# Recoil and the magnetic confinement bound

## Where the assumption enters

An ion of mass $M$ and charge $q_0e$ is born on an axis parallel to a uniform field $B\mathbf b$, where $\mathbf b$ is a unit vector and $e>0$. Its initial momentum, of magnitude $p_0$, is perpendicular to the field, and its energy is $E_0=p_0^2/2M$. It captures $n=q_0-q_f$ electrons one at a time and ends with charge number $q_f\ge1$. We take the motion as nonrelativistic, the captures as instantaneous, and the force between captures as purely magnetic.

Since $\dot{\mathbf p}=qeB\,\mathbf v\times\mathbf b$ and $(\mathbf v\times\mathbf b)\times\mathbf b=-\mathbf v_\perp$, the guiding centre

$$\mathbf R=\mathbf r_\perp+\frac{\mathbf p\times\mathbf b}{qeB}$$

stays fixed between captures. Here $\mathbf r_\perp$ is the ion's displacement from the axis, of length $\rho$.

**Predict.** A capture leaves the ion's position unchanged. What does it do to $\mathbf R$?

With $q\to q-1$ and $\mathbf p\to\mathbf p'$, the centre jumps by

$$\Delta\mathbf R=\frac1{eB}\left(\frac{\mathbf p'}{q-1}-\frac{\mathbf p}{q}\right)\times\mathbf b .$$

The centre starts one gyroradius from the axis, and the ion ends one gyroradius from the last centre. With $p_f$ the magnitude of the final momentum, the triangle inequality gives

$$eB\rho\le\frac{p_0}{q_0}+\sum_{\text{captures}}\left|\frac{\mathbf p'}{q-1}-\frac{\mathbf p}{q}\right|+\frac{p_f}{q_f}. \tag{1}$$

The assumption $\mathbf p'=\mathbf p$ enters here twice. It sets $p_f=p_0$, and it turns each term of the sum into $p_0[1/(q-1)-1/q]$. The sum then telescopes, so that wherever the captures occur,

$$\rho\le\rho_0=\frac{2p_0}{eBq_f}. \tag{2}$$

## Let the ion recoil

Now treat each capture as a two-body collision with a molecule of mass $m$, initially at rest, which leaves in one piece. Each capture converts the same internal energy $Q\ge0$ into kinetic energy. We set the mass of the transferred electron to zero.

Define $\eta=m/(M+m)$, so that the reduced mass is $\eta M$. In the centre-of-mass frame the ion arrives with momentum $\eta\mathbf p$. By energy conservation it leaves with momentum of magnitude

$$k(p)=\sqrt{\eta^2p^2+2\eta MQ}$$

along some unit vector $\mathbf u$. Adding back the centre-of-mass motion gives

$$\mathbf p'=(1-\eta)\,\mathbf p+k(p)\,\mathbf u. \tag{3}$$

The outgoing momentum is largest for forward scattering, with $\mathbf u$ along $\mathbf p$, where its magnitude is

$$f(p)=(1-\eta)p+k(p).$$

**Predict.** A sideways kick also moves the guiding centre. Can it move the centre farther than a forward kick?

Insert (3) into a term of (1):

$$\frac{\mathbf p'}{q-1}-\frac{\mathbf p}{q}=\frac{1-q\eta}{q(q-1)}\,\mathbf p+\frac{k(p)}{q-1}\,\mathbf u .$$

Take $q_0\eta\le1$, so that the coefficient of $\mathbf p$ is never negative. The two vectors then give the longest sum when they are parallel, so for $\mathbf p$ perpendicular to the field the answer is no. For any direction of $\mathbf p$,

$$\left|\frac{\mathbf p'}{q-1}-\frac{\mathbf p}{q}\right|\le\frac{(1-q\eta)\,p}{q(q-1)}+\frac{k(p)}{q-1}=\frac{f(p)}{q-1}-\frac pq. \tag{4}$$

Define the momenta of a run of forward captures by $P_0=p_0$ and $P_{j+1}=f(P_j)$. Because $f$ increases with $p$, induction shows that the actual momentum after $j$ captures is at most $P_j$. The middle expression in (4) also increases with $p$, so the next term of the sum is at most $P_{j+1}/(q-1)-P_j/q$. The sum telescopes again:

$$\rho\le\rho_Q=\frac{2P_n}{eBq_f}. \tag{5}$$

The ratio $P_j/(q_0-j)$ grows with $j$, so (5) covers the earlier charge states too. The bound is reached if every capture is forward and occurs after a whole number of turns, when the ion is back on the axis. Half a turn after the last capture, the ion is then one orbit diameter away.

## The first correction

**Predict.** If $Q=0$, the collisions still deflect the ion. Does the bound grow?

It does not: $Q=0$ gives $f(p)=p$, and (5) reduces to (2). The correction therefore comes from the released energy. With $E=p^2/2M$ and $x=Q/(\eta E)$,

$$f(p)=p+\eta p\left(\sqrt{1+x}-1\right)=p+\frac{MQ}{p}-\frac{M^2Q^2}{2\eta p^3}+\dots$$

The series converges for $x<1$. To first order in $Q$, each of the $n$ captures adds $MQ/p_0$, so

$$\frac{\rho_Q-\rho_0}{\rho_0}\simeq\frac{nQ}{2E_0}. \tag{6}$$

This fraction is independent of the field and of the molecule's mass.

**Predict.** Does (6) overestimate or underestimate the growth?

Since $\sqrt{1+x}\le1+x/2$ and $P_j\ge p_0$, no step adds more than $MQ/p_0$. Equation (6) is thus an upper limit on the fractional growth for any $Q\ge0$.

## Size for tin in hydrogen

Take a 1 keV tin ion of mass 118.7 amu, falling from 8+ to 1+ in a field of 1 T by captures from H₂ of mass 2.016 amu. Assume a model energy release of $Q=$ 10 eV per capture; the corrections below belong to this model.

Here $q_0\eta=$ 0.134, so the premise of (4) holds. At the first capture $x=$ 0.60. Seven applications of $f$ give $P_7$.

| Treatment | Bound (mm) | Growth (mm) | Growth (%) |
|---|---|---|---|
| Momentum unchanged, (2) | 99.2 | 0 | 0 |
| First order, (6) | 102.7 | 3.47 | 3.50 |
| All orders in $Q$, (5) | 102.2 | 3.04 | 3.06 |

By (3), the first capture alone can deliver a kick as large as $\eta p_0+k(p_0)$, or 3.8 % of $p_0$. That kick points backward and slows the ion, and all seven captures together widen the bound by a smaller fraction, 3.1 %.

Because (5) can be reached, a cylinder of radius $\rho_0$ no longer contains every path. Since $\rho_Q\propto1/B$, raising the field to 1.031 T brings every path of the model back within that radius.

The bound on $\rho$ is plotted against the energy release $Q$ for the 1 keV tin ion falling from 8+ to 1+ in 1 T, with captures from H₂ and from a molecule of twice its mass. Both curves of (5) rise from $\rho_0$ along the first-order line (6) and fall farther below it as $Q$ grows. For H₂ the first capture reaches $x=1$ at $Q=$ 16.7 eV; the heavier molecule has a smaller $x$ at the same $Q$, and its curve stays closer to the line.

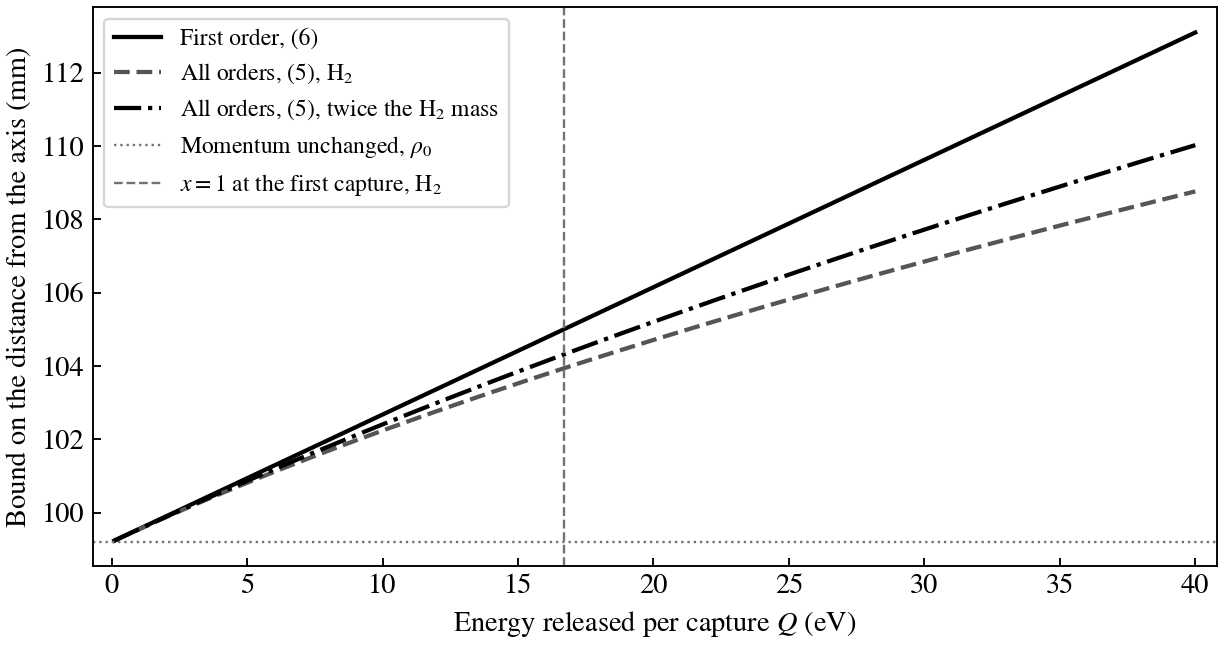

